# How charge imbalance lowers the breakdown voltage of a superjunction

A superjunction blocks voltage in a stack of alternating n and p pillars whose ionised dopants cancel on average. If the cancellation is incomplete, the leftover charge tilts the field along the pillars and the blocking voltage falls. This guide derives how much it falls. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Geometry, signs and premises

All pillars have the same width $d$ and length $L$, and the stack repeats with period $2d$. The coordinate $x$ runs across the pillars and $y$ along them.

- The n pillar fills $0<x<d$ and the p pillar fills $-d<x<0$.
- The drain end is $y=0$ and the p-body end is $y=L$.
- The drain is positive, so the axial field points toward $+y$ and is counted positive.

The net donor density in the n pillar is $N_D$, and the net acceptor density in the p pillar is $N_A$. Both are uniform. Define their mean, their difference and the relative imbalance:

$$N=\frac{N_D+N_A}{2},\qquad \Delta N=N_D-N_A,\qquad \delta=\frac{\Delta N}{N}.$$

It follows that $N_D=N(1+\delta/2)$ and $N_A=N(1-\delta/2)$. An n-rich stack has $\delta>0$.

The derivation uses four premises.

1. **Depletion.** The pillars are fully depleted and all dopants are ionised. The charge density is $+qN_D$ in the n pillar and $-qN_A$ in the p pillar, with $q$ the elementary charge.
2. **Separable field.** The lateral component depends on $x$ alone, $F_x(x)$, and the axial component on $y$ alone, $F_y(y)$. This form is used up to both ends of the pillars.
3. **Critical field.** Breakdown occurs when the largest field magnitude in the pillars reaches a fixed value $E_c$.
4. **Fixed design.** When $\delta$ changes, $N$, $d$, $L$ and the permittivity $\varepsilon$ stay fixed.

The separable field is curl-free, because $\partial F_x/\partial y=0$ and $\partial F_y/\partial x=0$. It therefore has a potential. The voltage between the ends, taken along a line of fixed $x$, is

$$V=\int_0^L F_y(y)\,dy,$$

and it has the same value for every $x$.

## 2. The tilt of the axial field

**Predict.** In an n-rich stack, does the axial field grow toward the drain or toward the body?

Start from Gauss's law in differential form:

$$\frac{dF_x}{dx}+\frac{dF_y}{dy}=\frac{\rho(x)}{\varepsilon}.$$

Move the lateral term to the right:

$$\frac{dF_y}{dy}=\frac{\rho(x)}{\varepsilon}-\frac{dF_x}{dx}.$$

The left side depends on $y$ alone and the right side on $x$ alone. Both must therefore equal one constant, called $s$.

To find $s$, integrate the right side from the centre of the p pillar, $x=-d/2$, to the centre of the n pillar, $x=d/2$. The stack is mirror-symmetric about each of these planes, so $F_x$ vanishes on both, and the integral of $dF_x/dx$ is zero. What remains is the charge in half an n pillar and half a p pillar:

$$s\,d=\frac{q}{\varepsilon}\left(N_D\frac d2-N_A\frac d2\right).$$

Divide by $d$:

$$\boxed{\frac{dF_y}{dy}=s=\frac{q\,\Delta N}{2\varepsilon}}$$

The factor 2 arises because each pillar type fills half of the cross-section. The mean charge density is thus $q\,\Delta N/2$.

**Answer.** For $\Delta N>0$ the slope is positive, so the field grows toward $y=L$, the body end. For $\Delta N<0$ it grows toward the drain.

### Does the slope depend on the separable form?

Let the field components now depend on both coordinates, while the mirror symmetry and full depletion remain. Define the lateral average

$$\langle F_y\rangle(y)=\frac1d\int_{-d/2}^{d/2}F_y(x,y)\,dx.$$

**Predict.** Which term of Gauss's law drops out when it is averaged over this interval?

The lateral derivative integrates to $F_x(d/2,y)-F_x(-d/2,y)$, which is zero by symmetry. Hence

$$\frac{d\langle F_y\rangle}{dy}=\frac{q\,\Delta N}{2\varepsilon}.$$

The averaged field has the same slope as before. As an example, add to the potential the term

$$\psi=A\sin\frac{\pi x}{d}\,e^{-\pi y/d}.$$

It satisfies Laplace's equation, and its lateral field vanishes at $x=\pm d/2$. Its axial field is proportional to $\sin(\pi x/d)$, which averages to zero over the interval. Such a term changes the local field and leaves the averaged slope unchanged.

The separable form is needed for the next question, which concerns the local peak field.

## 3. The lateral field

**Predict.** Suppose donors are added to the n pillar and the same density of acceptors is removed from the p pillar. Does the lateral field at the junction rise, fall or stay the same?

Gauss's law with the constant $s$ gives, in the n pillar,

$$\frac{dF_x}{dx}=\frac{qN_D}{\varepsilon}-\frac{q(N_D-N_A)}{2\varepsilon}=\frac{q(N_D+N_A)}{2\varepsilon}=\frac{qN}{\varepsilon}.$$

In the p pillar it gives

$$\frac{dF_x}{dx}=-\frac{qN_A}{\varepsilon}-\frac{q(N_D-N_A)}{2\varepsilon}=-\frac{qN}{\varepsilon}.$$

The two slopes are equal and opposite, and $\Delta N$ has cancelled from both. Integrate each from the pillar centre, where $F_x=0$:

$$F_x(x)=\frac{qN}{\varepsilon}\left(x-\frac d2\right)\quad(0<x<d),$$

$$F_x(x)=-\frac{qN}{\varepsilon}\left(x+\frac d2\right)\quad(-d<x<0).$$

At $x=0$ both expressions give $-qNd/(2\varepsilon)$, so the field is continuous there. The minus sign means that it points from the n pillar to the p pillar. At $x=d$ and $x=-d$ the two expressions give the same positive value, as the period $2d$ requires.

The largest lateral magnitude lies at the junctions:

$$\boxed{E_x=\frac{qNd}{2\varepsilon}}$$

**Answer.** The lateral field stays the same. The described change leaves the mean density $N$ fixed, and $E_x$ depends on $N$.

## 4. What stays fixed at breakdown

**Predict.** The premise fixes the largest magnitude of the total field. What does this imply for the largest axial field when the imbalance changes?

The squared magnitude is

$$|\mathbf F|^2=F_x(x)^2+F_y(y)^2.$$

The first term depends on $x$ and the second on $y$, so each can be maximised separately. The maximum lies on a junction, at the end where the axial field peaks. Breakdown therefore requires

$$E_x^2+\left(\max F_y\right)^2=E_c^2.$$

For $E_x<E_c$ the peak axial field at breakdown is

$$E_y=\sqrt{E_c^2-E_x^2}.$$

**Answer.** The peak axial field at breakdown is the same with and without imbalance, because neither $E_c$ nor $E_x$ changes with $\delta$. From here on, $E_y$ denotes this fixed peak.

In the balanced stack $s=0$, so the axial field equals $E_y$ along the whole pillar. The balanced breakdown voltage is

$$BV_0=E_yL.$$

## 5. The breakdown voltage with imbalance

**Predict.** Sketch $F_y$ against $y$ for an n-rich stack at breakdown. Which shape is missing from the balanced rectangle?

For $\Delta N>0$ the peak sits at $y=L$. The line of slope $s$ through that peak is

$$F_y(y)=E_y-s(L-y).$$

The area under this line is the voltage:

$$BV=\int_0^L\left[E_y-s(L-y)\right]dy=E_yL-\frac{sL^2}{2}.$$

**Answer.** The missing shape is a triangle with base $L$ and height $sL$.

For $\Delta N<0$ the slope is negative and the peak moves to $y=0$. The line is then $F_y(y)=E_y-|s|y$, and the missing triangle has area $|s|L^2/2$. Both signs are covered by inserting $|s|=q|\Delta N|/(2\varepsilon)$:

$$\boxed{BV=E_yL-\frac{q\,|\Delta N|\,L^2}{4\varepsilon}}$$

Under these premises, n-rich and p-rich stacks with the same $|\Delta N|$ lose the same voltage. They differ in the end at which the field peaks.

### A second route

Fix the applied voltage $V$ instead of the peak field. The mean axial field is then $V/L$ for every imbalance.

**Predict.** How far above this mean does the peak lie?

A straight line takes its mean value at the midpoint. The distance from the midpoint to the high end is $L/2$, so

$$\max F_y=\frac VL+\frac{|s|L}{2}.$$

Setting the right side equal to $E_y$ and solving for $V$ gives $V=E_yL-|s|L^2/2$, the same breakdown voltage. Imbalance thus raises the peak at a given voltage, and the critical field is reached at a lower voltage.

## 6. The fractional loss

Define the fractional loss as

$$\lambda=\frac{BV_0-BV}{BV_0}.$$

Dividing the missing voltage by $E_yL$ gives

$$\lambda=\frac{q\,|\Delta N|\,L}{4\varepsilon E_y}.$$

**Predict.** This expression contains no pillar width. How can the loss depend on the aspect ratio $L/d$?

The width enters when the imbalance is stated as a fraction of the doping. Solve the lateral-field result for the doping:

$$\frac{qN}{\varepsilon}=\frac{2E_x}{d}.$$

With $|\Delta N|=|\delta|N$ this becomes

$$\frac{q|\Delta N|}{\varepsilon}=|\delta|\,\frac{2E_x}{d}.$$

Insert it into the loss:

$$\lambda=|\delta|\,\frac{2E_x}{d}\,\frac{L}{4E_y},$$

$$\boxed{\lambda=\frac{|\Delta N|}{N}\,\frac{E_x}{E_y}\,\frac{L}{2d}}$$

**Answer.** At fixed $E_x$, a narrower pillar has a higher doping $N\propto1/d$. A fixed relative imbalance then leaves a larger absolute charge density $\Delta N$, which tilts the axial field more steeply.

Two comparisons separate the roles of the variables.

- **Fixed $\delta$, $E_x$ and $E_y$.** Halving $d$ doubles $N$, $|\Delta N|$ and $\lambda$. Doubling $L$ also doubles $\lambda$.
- **Fixed $\Delta N$, $L$ and $E_y$.** Changing $d$ leaves $\lambda$ unchanged.

The lost voltage itself is $\lambda E_yL=|\delta|E_xL^2/(2d)$. At fixed $\delta$, $E_x$ and $d$ it grows as the square of the length.

## 7. The range of the formula

**Predict.** As the imbalance grows, which end of the pillar first reaches zero axial field?

It is the end opposite the peak. The field there is

$$E_y-|s|L=E_y(1-2\lambda),$$

since $\lambda=|s|L/(2E_y)$. The integration in Section 5 used full depletion over the whole length, with an axial field that does not reverse. The second condition reads

$$\lambda\le\frac12,\qquad\text{or equivalently}\qquad |\delta|\le\frac{E_y}{E_x}\,\frac dL.$$

At the limit the axial profile is a triangle, and its area is half that of the balanced rectangle.

The boxed loss can also be turned into a tolerance. If the permitted loss is $\lambda_m\le1/2$, the permitted imbalance is

$$|\delta|_m=2\lambda_m\,\frac{E_y}{E_x}\,\frac dL.$$

At fixed fields and fixed $\lambda_m$, doubling the aspect ratio halves this tolerance.

## 8. The price of a higher doping

A designer may raise $N$ while keeping $BV_0$, $d$ and $E_c$ fixed. The lateral field then takes a larger share of the critical field.

**Predict.** Does the same relative imbalance now cost more voltage or less?

Describe the division of the critical field by an angle $\theta$ between 0 and $\pi/2$:

$$E_x=E_c\sin\theta,\qquad E_y=E_c\cos\theta.$$

Since $N=2\varepsilon E_x/(qd)$, the doping rises with $\theta$. The length needed for the balanced voltage is

$$L=\frac{BV_0}{E_c\cos\theta}.$$

Put these expressions into the boxed loss:

$$\lambda=|\delta|\,\frac{BV_0}{2dE_c}\,\frac{\sin\theta}{\cos^2\theta}.$$

The derivative of the angular factor is

$$\frac{d}{d\theta}\,\frac{\sin\theta}{\cos^2\theta}=\frac{1+\sin^2\theta}{\cos^3\theta}>0.$$

**Answer.** The same relative imbalance costs more voltage. The ratio $E_x/E_y$ rises, and the pillar must also be longer, because less of the critical field is available along $y$.

## 9. A 600 V silicon stack with 5 percent n-rich imbalance

Consider a model silicon stack at 300 K whose balanced breakdown voltage is $BV_0=$ 600 V. The static dielectric constant is 11.7 (compiled value, Ioffe Institute), so $\varepsilon$ is this number times the vacuum permittivity. Three model parameters are assumed:

- peak axial field at breakdown, $E_y=$ 20 V/µm;
- width of each pillar, $d=$ 5 µm;
- mean doping, $N=$ 5 × 10¹⁵ cm⁻³.

The imbalance is $\delta=\Delta N/N=$ 5 percent. The two dopings are therefore $N_D=$ 5.125 × 10¹⁵ cm⁻³ and $N_A=$ 4.875 × 10¹⁵ cm⁻³.

**Predict.** Will the percentage loss of voltage be smaller or larger than the percentage imbalance?

**Length.** The balanced condition gives $L=BV_0/E_y=$ 30.0 µm. The aspect ratio is $L/d=$ 6.00.

**Lateral field.** The junction value is $E_x=qNd/(2\varepsilon)=$ 19.3 V/µm. The critical field implied by the assumed parameters is $E_c=\sqrt{E_x^2+E_y^2}=$ 27.8 V/µm.

**Tilt.** The slope is $s=q\,\Delta N/(2\varepsilon)=$ 0.193 V/µm². At breakdown the axial field is 20 V/µm at the body end and 14.2 V/µm at the drain end. The latter is positive, so the condition of Section 7 is met.

The plot below shows the axial field at breakdown from drain to body, with $L=$ 30.0 µm, $d=$ 5 µm, $N=$ 5 × 10¹⁵ cm⁻³ and the peak $E_y=$ 20 V/µm held fixed. The area under each line is the breakdown voltage, so the n-rich and p-rich stacks lose equal triangles from the balanced rectangle, at opposite ends. At the limit of Section 7, here an n-rich imbalance of 17.2 percent, the field reaches zero at the drain and half the area is left.

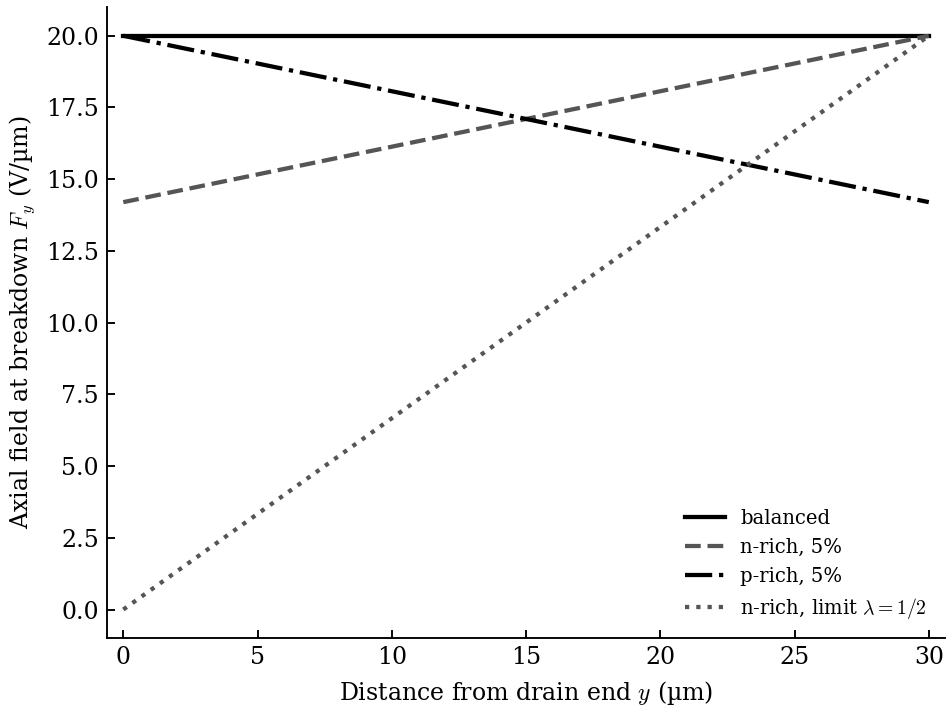

**Loss.** The boxed formula gives

$$\lambda=\delta\,\frac{E_x}{E_y}\,\frac{L}{2d},$$

which is 14.5 percent. The breakdown voltage falls by 87.0 V, from 600 V to 513 V.

**Answer.** The percentage loss is larger than the percentage imbalance, by the factor $(E_x/E_y)\,L/(2d)=$ 2.90.

**Tolerance.** To limit the loss to 10 percent in this model stack, the imbalance must not exceed 3.45 percent. The corresponding breakdown voltage is 540 V.